Dear colleague,

The KLL Auger rates in LS coupling follow from two-electron amplitudes and a count of magnetic substates. Here is the derivation, ending with the KL₁L₁ rate of the $1s2s^2$ state of a three-electron ion of nuclear charge $Z$.

## 1. Premises and conventions

I use atomic units until the final numbers. The premises are these.

1. The system is non-relativistic, and the interaction responsible for decay is $V=\sum_{i<j}1/r_{ij}$.
2. Initial and final states are built from one common orthonormal set of orbitals, bound and continuum. An orbital is $r^{-1}P_{nl}(r)Y_{lm}$ times a spin function, with real $P_{nl}$.
3. The initial state has one $1s$ vacancy. The L subshells that supply the two active electrons are full, and every other occupied subshell apart from $1s$ is full too.
4. Each final ionic state has one configuration and one LS term. Configurations do not mix.
5. Decay is treated to first order, by Fermi's golden rule.

The continuum is normalised per unit energy, $\int P_{\varepsilon l}P_{\varepsilon' l}\,dr=\delta(\varepsilon-\varepsilon')$. The golden rule contains an integral over $\varepsilon$ with an energy-conserving delta function, and this normalisation makes the density factor one. Hence

$$\Gamma=2\pi\sum_f|\langle f|V|i\rangle|^2 ,$$

where $\varepsilon$ is fixed by energy conservation and $f$ runs over the remaining quantum numbers. $\Gamma$ is the width in energy, and the decay rate is $\Gamma/\hbar$.

The Slater integrals are

$$R^k(ab;cd)=\int_0^\infty\!\!\int_0^\infty P_a(r_1)P_b(r_2)\frac{r_<^k}{r_>^{k+1}}P_c(r_1)P_d(r_2)\,dr_1dr_2 .$$

The first and third labels belong to electron 1, the second and fourth to electron 2.

## 2. From determinants to pair amplitudes

Let the vacancy be in the spin-orbital $1s\sigma$. Electrons leave the spin-orbitals $a$ and $b$; one fills $1s\sigma$ and the other enters the continuum spin-orbital $e$. The initial and final determinants differ in two spin-orbitals, so the Slater–Condon rules remove every one-electron operator and leave, up to a sign,

$$\langle f|V|i\rangle=D-E,\quad D=\langle 1s\sigma\,e|r_{12}^{-1}|ab\rangle,\quad E=\langle 1s\sigma\,e|r_{12}^{-1}|ba\rangle .$$

This is the matrix element of $1/r_{12}$ between two antisymmetrised pair states. The rest of the atom is a spectator.

Now sort the rate by the term of the ion. Couple the removed pair, from subshells $A$ and $B$, to $LSM_LM_S$. A set of full subshells has zero orbital and spin angular momentum, so removing a pair of term $LS$ leaves an ion of the same term.

The rate summed over magnetic quantum numbers is the same for both orientations of the vacancy spin, because a spin rotation turns one into the other. I may therefore average over $\sigma$:

$$\frac{\Gamma(LS)}{2\pi}=\frac12\sum_{\sigma}\sum_{e}\sum_{M_LM_S}\left|\langle 1s\sigma\,e|r_{12}^{-1}|AB;LSM_LM_S\rangle\right|^2 .$$

With $\sigma$ and $e$ both summed, the final pair states form a complete orthonormal basis of the configurations $1s\,\varepsilon l$ at the chosen $\varepsilon$. The sum does not change if I replace that basis by the coupled one. Since $1/r_{12}$ is a spin-independent scalar, it conserves $L,S,M_L,M_S$, and its matrix elements do not depend on $M_L$ or $M_S$. The $1s$ electron has no orbital angular momentum, so $l=L$. Thus

$$\boxed{\frac{\Gamma(LS)}{2\pi}=\frac{(2L+1)(2S+1)}{2}\,|a_{LS}|^2},\qquad a_{LS}=\langle 1s\,\varepsilon L;LS|r_{12}^{-1}|AB;LS\rangle .$$

## 3. The amplitudes

A pair singlet has a symmetric spatial function and a triplet an antisymmetric one. The final spatial function is

$$\frac{1}{\sqrt2}\left[1s(1)\,\varepsilon l_m(2)\pm\varepsilon l_m(1)\,1s(2)\right],$$

with the plus sign for $S=0$. The interaction is expanded as

$$\frac1{r_{12}}=\sum_k\frac{r_<^k}{r_>^{k+1}}P_k(\cos\theta_{12}).$$

**Two $2s$ electrons.** The spatial function $2s(1)2s(2)$ is symmetric, so the term is ¹S. Both parts of the final function contribute equally, and only $k=0$ survives the angular integration:

$$a=\frac{2}{\sqrt2}R^0(2s2s;1s\,\varepsilon s)=\sqrt2\,R^0 .$$

The substate factor is $1/2$, so $\Gamma/2\pi=(R^0)^2$.

**One $2s$ and one $2p$ electron.** The initial function is $[2s(1)2p_m(2)\pm2p_m(1)2s(2)]/\sqrt2$. The four products in the matrix element are pairwise equal, which gives $a=d\pm x$, where $d$ and $x$ are the spatial direct and exchange integrals.

In $d$ the electron that fills $1s$ comes from $2s$. Then $k=0$, and $d=R^0(2s2p;1s\,\varepsilon p)$.

In $x$ it comes from $2p$, which requires $k=1$. For $m=0$ the angular function of a $p$ electron is $\sqrt{3/4\pi}\cos\theta$. With

$$\int\cos\theta_{12}\cos\theta_1\,d\Omega_1=\frac{4\pi}{3}\cos\theta_2 ,$$

the angular factor becomes

$$\frac{1}{4\pi}\int\sqrt3\cos\theta_2\,\frac{\sqrt3\cos\theta_2}{3}\,d\Omega_2=\frac13 .$$

Hence $x=\tfrac13R^1(2p2s;1s\,\varepsilon p)$. The substate factors are $3/2$ for ¹P and $9/2$ for ³P.

You can check this without coupling. Take a spin-down vacancy and fixed $m$. Two spin-down electrons give $(d-x)^2$. If just the $2s$ electron has spin down, the contribution is $d^2$; if just the $2p$ electron has, it is $x^2$; two spin-up electrons give zero. Summing over the three values of $m$,

$$3\left[(d-x)^2+d^2+x^2\right]=\frac32(d+x)^2+\frac92(d-x)^2 ,$$

in agreement with the coupled result.

**Two $2p$ electrons.** The possible terms are ¹S, ³P and ¹D, all of even parity. A final pair $1s\,\varepsilon l$ with $L=1$ has $l=1$ and odd parity, so ³P has zero rate.

For the singlets the initial spatial function $\Phi$ is symmetric, and the two parts of the final function again contribute equally:

$$a=\sqrt2\,\langle1s(1)\,\varepsilon l_m(2)|r_{12}^{-1}|\Phi\rangle .$$

Electron 1 goes from $p$ to $s$, so $k=1$, and $a=\sqrt2\,c_L\,R^1(2p2p;1s\,\varepsilon l)$ with an angular factor $c_L$.

For ¹S the normalised rotation-invariant angular function is $\sqrt3\cos\theta_{12}/4\pi$. The final one is $1/4\pi$. The mean of $\cos^2\theta_{12}$ over directions is $1/3$, so $c_0=\sqrt3/3=1/\sqrt3$, and

$$\frac{\Gamma}{2\pi}=\frac12\cdot2\cdot\frac13(R^1)^2=\frac13(R^1)^2 .$$

For ¹D take $M_L=2$, where the initial angular function is $Y_{11}(1)Y_{11}(2)$. Integration over electron 1 gives

$$\int Y_{00}\cos\theta_{12}\,Y_{11}(1)\,d\Omega_1=\frac{\sqrt{4\pi}}{3}\,Y_{11}(2).$$

The product of the two remaining harmonics is $Y_{11}^2=\sqrt{3/(10\pi)}\,Y_{22}$. Therefore

$$c_2^2=\frac{4\pi}{9}\cdot\frac{3}{10\pi}=\frac{2}{15},\qquad
\frac{\Gamma}{2\pi}=\frac52\cdot2\cdot\frac2{15}(R^1)^2=\frac23(R^1)^2 .$$

The complete list is:

| Group | Term | $\Gamma/2\pi$ |
|---|---|---|
| KL₁L₁ | ¹S | $R^0(2s2s;1s\,\varepsilon s)^2$ |
| KL₁L₂₃ | ¹P | $\frac32\left[R^0(2s2p;1s\,\varepsilon p)+\frac13R^1(2p2s;1s\,\varepsilon p)\right]^2$ |
| KL₁L₂₃ | ³P | $\frac92\left[R^0(2s2p;1s\,\varepsilon p)-\frac13R^1(2p2s;1s\,\varepsilon p)\right]^2$ |
| KL₂₃L₂₃ | ¹S | $\frac13R^1(2p2p;1s\,\varepsilon s)^2$ |
| KL₂₃L₂₃ | ³P | $0$ |
| KL₂₃L₂₃ | ¹D | $\frac23R^1(2p2p;1s\,\varepsilon d)^2$ |

In each row $\varepsilon$ is the electron energy belonging to that term.

## 4. The state $1s2s^2$ for general $Z$

The KL₁L₁ row needs a full $2s$ subshell and one $1s$ vacancy, so it applies to $1s2s^2\,{}^2S\to1s^2\,\varepsilon s$. For the radial functions I now adopt a model: all orbitals, including the continuum, are eigenfunctions in the bare nuclear potential $-Z/r$. The initial state is taken as pure $1s2s^2$, without admixture of $1s2p^2$.

**Energy and open channel.** The zeroth-order initial energy is $-Z^2(\frac12+\frac18+\frac18)=-\frac34Z^2$. The ion left in $1s^2$ has $-Z^2$, so

$$\varepsilon=\frac{Z^2}{4},\qquad k=\sqrt{2\varepsilon}=\frac{Z}{\sqrt2}.$$

Any other two-electron bound configuration has energy $-\frac58Z^2$ or more, which lies above the initial energy. The channel $1s^2\,\varepsilon s$ is thus the one open Auger channel of the model.

**Scaling.** Put $\rho=Zr$ and $\kappa=k/Z=1/\sqrt2$. A normalised bound function scales as $P(r)=Z^{1/2}\tilde P(\rho)$. An energy-normalised function has asymptotic amplitude $\sqrt{2/\pi k}$, because $\delta(k-k')=k\,\delta(\varepsilon-\varepsilon')$; it scales as $Z^{-1/2}\tilde P(\rho)$. Three bound functions, one continuum function, two differentials and $1/r_>$ supply the power

$$Z^{3/2}\,Z^{-1/2}\,Z^{-2}\,Z=Z^0 .$$

So $R^0$, and with it $\Gamma$, is independent of $Z$ in this model.

**Inner integral.** The scaled bound functions are

$$\tilde P_{1s}=2\rho e^{-\rho},\qquad \tilde P_{2s}=\frac{1}{\sqrt2}\,\rho\left(1-\frac\rho2\right)e^{-\rho/2}.$$

Let $y(\rho)=\int_0^\infty\tilde P_{1s}(s)\tilde P_{2s}(s)\,ds/\max(\rho,s)$. Two differentiations of $u=\rho y$ give $u''=-\tilde P_{1s}\tilde P_{2s}/\rho$. Moreover $u(0)=0$, and $u$ vanishes at infinity because the two orbitals are orthogonal. The solution is

$$y(\rho)=\frac{2\sqrt2}{3^3}\,(2+3\rho)\,e^{-3\rho/2}.$$

Multiplication by $\tilde P_{2s}$ leaves one radial integral:

$$R^0=\frac{1}{3^3}\int_0^\infty(4\rho+4\rho^2-3\rho^3)\,e^{-2\rho}\,\tilde P_{\varepsilon s}(\rho)\,d\rho .$$

**Continuum function.** Write $\tilde P_{\varepsilon s}=N g$, where $g''+(\kappa^2+2/\rho)g=0$, $g(0)=0$ and $g'(0)=1$. Multiply the equation by $\rho$ and take the Laplace transform $G(p)=\int_0^\infty e^{-p\rho}g\,d\rho$. The result is

$$(p^2+\kappa^2)\,G'(p)=2(1-p)\,G(p).$$

Since $p^2G\to1$ for large $p$, the solution is

$$G(p)=\frac{1}{p^2+\kappa^2}\exp\left(-\frac2\kappa\arctan\frac\kappa p\right)=(p+i\kappa)^{-1+i/\kappa}(p-i\kappa)^{-1-i/\kappa}.$$

The singularities at $p=\pm i\kappa$ govern $g$ at large $\rho$. A term $C(p-i\kappa)^{-\nu}$ corresponds to $C\rho^{\nu-1}e^{i\kappa\rho}/\Gamma_{\rm f}(\nu)$, where $\Gamma_{\rm f}$ is the gamma function. Here $\nu=1+i/\kappa$ and $|C|=|(2i\kappa)^{-1+i/\kappa}|=e^{-\pi/2\kappa}/2\kappa$. Adding the complex-conjugate term doubles the amplitude, so $g$ oscillates with amplitude $\mathcal A$ given by

$$\mathcal A^2=\frac{e^{-\pi/\kappa}}{\kappa^2|\Gamma_{\rm f}(1+i/\kappa)|^2}=\frac{1-e^{-2\pi/\kappa}}{2\pi\kappa},$$

where I used $|\Gamma_{\rm f}(1+it)|^2=\pi t/\sinh\pi t$. Energy normalisation demands $N^2\mathcal A^2=2/\pi\kappa$, hence

$$N^2=\frac{4}{1-e^{-2\pi/\kappa}} .$$

**The remaining integral.** Each power of $\rho$ under the integral is a derivative $-d/dp$ of $G$, so

$$R^0=\frac{N}{3^3}\left[-4G'+4G''+3G'''\right]_{p=2}.$$

Let $h=G'/G=2(1-p)/(p^2+\kappa^2)$. At $p=2$ and $\kappa^2=\frac12$ one has $p^2+\kappa^2=\frac92$, and differentiation gives

$$h=-\frac49,\qquad h'=-\frac{4}{3^4},\qquad h''=\frac{2^4\cdot13}{3^6}.$$

Consequently

$$\frac{G''}{G}=h'+h^2=\frac{4}{3^3},\qquad \frac{G'''}{G}=h''+3hh'+h^3=\frac{2^6}{3^5},$$

and the bracket equals $(2^8/3^4)\,G(2)$. With $G(2)=\frac29\exp[-2\sqrt2\arctan(1/2\sqrt2)]$ the integral is

$$R^0=\frac{2^{10}}{3^9}\,\frac{\exp\left[-2\sqrt2\arctan\left(1/2\sqrt2\right)\right]}{\sqrt{1-e^{-2\sqrt2\,\pi}}},$$

and the width is

$$\boxed{\Gamma(1s2s^2)=2\pi\,(R^0)^2=2\pi\,\frac{2^{20}}{3^{18}}\,\frac{\exp\left[-4\sqrt2\arctan\left(1/2\sqrt2\right)\right]}{1-e^{-2\sqrt2\,\pi}}}\ \text{hartree}.$$

Compared with the full $R^0$, the same radial integral cut off at the $2s$ node, $\rho=2$, already amounts to 85 %, and the region outside the node supplies the rest. The plot shows the cut-off integral against its upper limit $\rho_{\max}$ at fixed $\kappa=1/\sqrt2$; in the scaled radius the curve is the same for every $Z$.

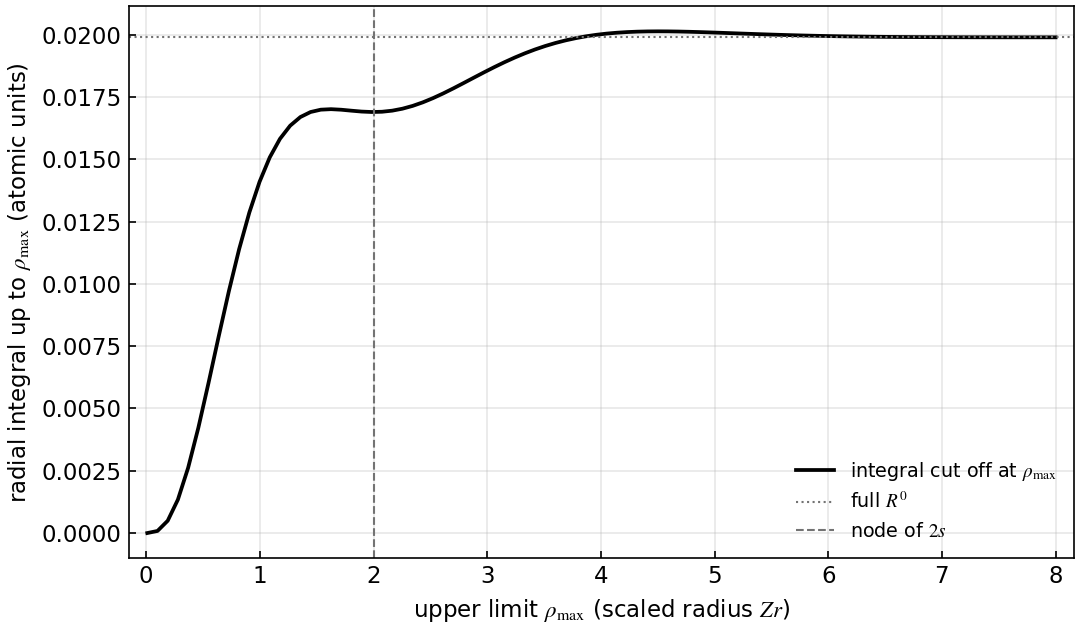

## 5. Numerical illustration

Take the model ion with $Z=$ 14. The formulas above give:

- Slater integral: $R^0=$ 0.01990 in atomic units
- Auger electron energy: $\varepsilon=$ 1333 eV
- width: $\Gamma=$ 67.7 meV
- decay rate: $\Gamma/\hbar=$ 1.03 × 10¹⁴ s⁻¹
- lifetime: $\hbar/\Gamma=$ 9.72 × 10⁻¹⁵ s

For another $Z$ in the same model, rescale the electron energy as $Z^2$ and keep the other four values.